## Appendix: Logarithmic recovery from a flat barrier distribution

### A.1 Model and readings

Electrons leave traps in a model HfO₂ layer at 298.15 K, where $k_BT$ is 25.7 meV. The premises are:

- Each trap empties independently, by a first-order step with rate $\nu e^{-E/k_BT}$, and recapture is absent.
- The barriers $E$ have a constant density $g$, per area and energy, from $E_1$ to $E_2$.
- All these traps are filled at $t=0$.

The attempt frequency $\nu$ is assumed to be 10¹³ s⁻¹ and the upper edge $E_2$ is assumed to be 1.2 eV. The limiting time constants are $\tau_i=\nu^{-1}e^{E_i/k_BT}$ with $i=1,2$. The symbol $\ln$ is the natural logarithm and $\log_{10}$ the decimal one.

Let $N(t)$ be the areal density of electrons emitted up to time $t$. Two made-up readings are to yield $g$ and $E_1$:

- $N_a$ = 2.0 × 10¹¹ cm⁻² at $t_a$ = 1 s
- $N_b$ = 3.5 × 10¹¹ cm⁻² at $t_b$ = 1000 s

The slope per decade is therefore

$$S=\frac{N_b-N_a}{\log_{10}(t_b/t_a)},$$

which equals 5.00 × 10¹⁰ cm⁻² per decade.

### A.2 A wrong attempt

**This attempt is wrong, and so are the values of $g$ and $E_1$ that it reaches.** The subscript w marks its results.

It starts from the recovery law for $\tau_1\ll t\ll\tau_2$, which is correct and is derived in A.5:

$$N(t)=g\left[k_BT\,(\ln \nu t+\gamma)-E_1\right], \tag{W1}$$

where $\gamma$ is Euler's constant. The factor in front of the logarithm is then read as the slope per decade:

$$S=g_\mathrm{w}k_BT. \tag{W2}$$

This gives $g_\mathrm{w}=S/k_BT$, or 1.95 × 10¹² cm⁻² eV⁻¹. Solving (W1) at the first reading for the lower edge gives

$$E_{1,\mathrm{w}}=k_BT\,(\ln\nu t_a+\gamma)-\frac{N_a}{g_\mathrm{w}}, \tag{W3}$$

or 0.681 eV.

### A.3 The symptom

The pair $(g_\mathrm{w},E_{1,\mathrm{w}})$ reproduces $N_a$, because (W3) was solved for that purpose. The second reading, which entered through $S$, must be reproduced as well. Inserting the pair in (W1) at $t_b$ gives

$$N_\mathrm{w}(t_b)=N_a+S\ln\frac{t_b}{t_a},$$

which is 5.45 × 10¹¹ cm⁻², whereas the reading is 3.5 × 10¹¹ cm⁻². The parameters contradict one of the two readings from which they were obtained.

The range of (W1) is not the cause. Integrating the emission over all barriers from $E_{1,\mathrm{w}}$ to $E_2$, without the approximation in (W1), gives the same false value at $t_b$ to within one part in 1 × 10⁵.

### A.4 The faulty line

The fault is in (W2). The product $gk_BT$ is the slope per unit of $\ln t$. One decade contains $\ln 10$ such units, since $\ln t=\ln 10\,\log_{10}t$ for $t$ measured in a fixed unit. The correct line is

$$S=\frac{dN}{d\log_{10}t}=g\,k_BT\ln 10. \tag{A1}$$

### A.5 The mended derivation

A trap with barrier $E$ has emitted its electron by time $t$ with probability $1-\exp(-\nu t\,e^{-E/k_BT})$. Hence

$$N(t)=g\int_{E_1}^{E_2}\left[1-\exp\left(-\nu t\,e^{-E/k_BT}\right)\right]dE. \tag{A2}$$

Substitute $u=\nu t\,e^{-E/k_BT}$, so that $dE=-k_BT\,du/u$. The limits become $u_i=t/\tau_i$, and

$$N(t)=g\,k_BT\left[F(u_1)-F(u_2)\right],\qquad F(x)=\int_0^x\frac{1-e^{-u}}{u}\,du. \tag{A3}$$

Integration by parts gives

$$F(x)=(1-e^{-x})\ln x-\int_0^x e^{-u}\ln u\,du .$$

The full integral is $\int_0^\infty e^{-u}\ln u\,du=\Gamma'(1)=-\gamma$. A second integration by parts gives

$$\int_x^\infty e^{-u}\ln u\,du=e^{-x}\ln x+\int_x^\infty \frac{e^{-u}}{u}\,du.$$

Together these yield

$$F(x)=\ln x+\gamma+G(x),\qquad G(x)=\int_x^\infty\frac{e^{-u}}{u}\,du. \tag{A4}$$

Using (A4) for $F(u_1)$ in (A3), and $k_BT\ln u_1=k_BT\ln\nu t-E_1$, one obtains

$$N(t)=g\left[k_BT\,(\ln\nu t+\gamma)-E_1\right]+g\,k_BT\,r(t),\qquad r(t)=G(u_1)-F(u_2). \tag{A5}$$

Since $0<G(x)<e^{-x}/x$ and $0<F(x)<x$ for $x>0$, the remainder obeys

$$-\frac{t}{\tau_2}<r(t)<\frac{\tau_1}{t}\,e^{-t/\tau_1}. \tag{A6}$$

It vanishes in the joint limit $t/\tau_1\to\infty$, $t/\tau_2\to0$, which leaves (W1).

The slope follows from (A3) with $dF(u_i)/d\ln t=1-e^{-u_i}$:

$$\frac{dN}{d\ln t}=g\,k_BT\left(e^{-t/\tau_2}-e^{-t/\tau_1}\right)\to g\,k_BT. \tag{A7}$$

Multiplication by $\ln 10$ gives (A1).

**The offset.** A sharp demarcation energy $E_d=k_BT\ln\nu t$ would count every trap below $E_d$ as empty and every trap above it as full. That count is $g(E_d-E_1)$, and (W1) exceeds it by $\gamma g k_BT$. The barrier $E_d$ corresponds to $u=1$. In the joint limit, traps above $E_d$ that have already emitted contribute $F(1)$ = 0.797, in units of $gk_BT$. Traps below $E_d$ that are still full remove $G(1)$ = 0.219. By (A4) at $x=1$ the difference is $\gamma$ = 0.5772.

**The corrected parameters.** With $r$ dropped, (A1) and (W1) give

$$g=\frac{S}{k_BT\ln 10},\qquad E_1=k_BT\left(\ln\nu t_a+\gamma-\frac{N_a\ln 10}{S}\right). \tag{A8}$$

The results are $g$ = 8.45 × 10¹¹ cm⁻² eV⁻¹ and $E_1$ = 0.547 eV. With them $t_a/\tau_1$ is 5610 and $t_b/\tau_2$ is 5.20 × 10⁻⁵. By (A6), $|r|$ stays below the latter value at both readings. The second reading is now recovered:

$$N(t_b)=N_a+g\,k_BT\ln\frac{t_b}{t_a}=N_a+S\log_{10}\frac{t_b}{t_a}=N_b.$$

### A.6 Size of the error

The values below belong to the model layer with its assumed $\nu$ and $E_2$.

| Quantity | Wrong | Correct |
|---|---|---|
| $g$ (cm⁻² eV⁻¹) | 1.95 × 10¹² | 8.45 × 10¹¹ |
| $E_1$ (eV) | 0.681 | 0.547 |
| $\tau_1$ (s) | 0.0326 | 1.78 × 10⁻⁴ |
| $N(t_b)$ (cm⁻²) | 5.45 × 10¹¹ | 3.50 × 10¹¹ |

The slip multiplies the trap density by $\ln 10$, or 2.30. It also raises the lower edge by

$$E_{1,\mathrm{w}}-E_1=k_BT\,\frac{N_a}{S}\,(\ln 10-1),$$

which is 134 meV. Because $\tau_1$ depends exponentially on $E_1$, the shortest time constant comes out too long by a factor of 183. The emitted density at $t_b$ is overestimated by 1.95 × 10¹¹ cm⁻², which is 55.8 % of the reading.

Replacing (W2) by (A1) changes the emission curve as plotted here, where $N(t)$ from (A2) is drawn for the wrong and the corrected pair of $g$ and $E_1$, with $T$ = 298.15 K, $\nu$ = 10¹³ s⁻¹ and $E_2$ = 1.2 eV held fixed. Both curves pass through the reading at $t_a$, but only the corrected one also meets the reading at $t_b$. The wrong curve sets in later and then rises more steeply.

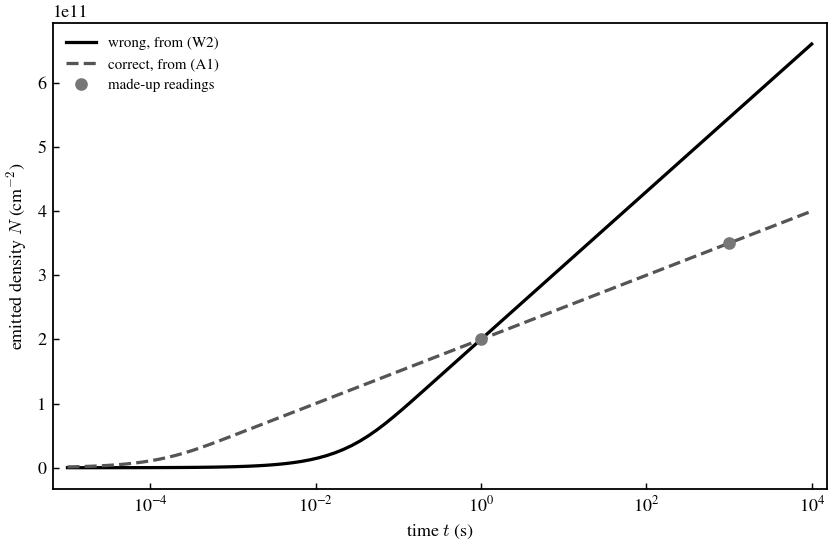

Omitting Euler's constant from (A8) would instead lower $E_1$ by $\gamma k_BT$, or 14.8 meV, and leave $g$ unchanged. In this setting the missing $\ln 10$ therefore shifts the lower edge by more than the missing offset would.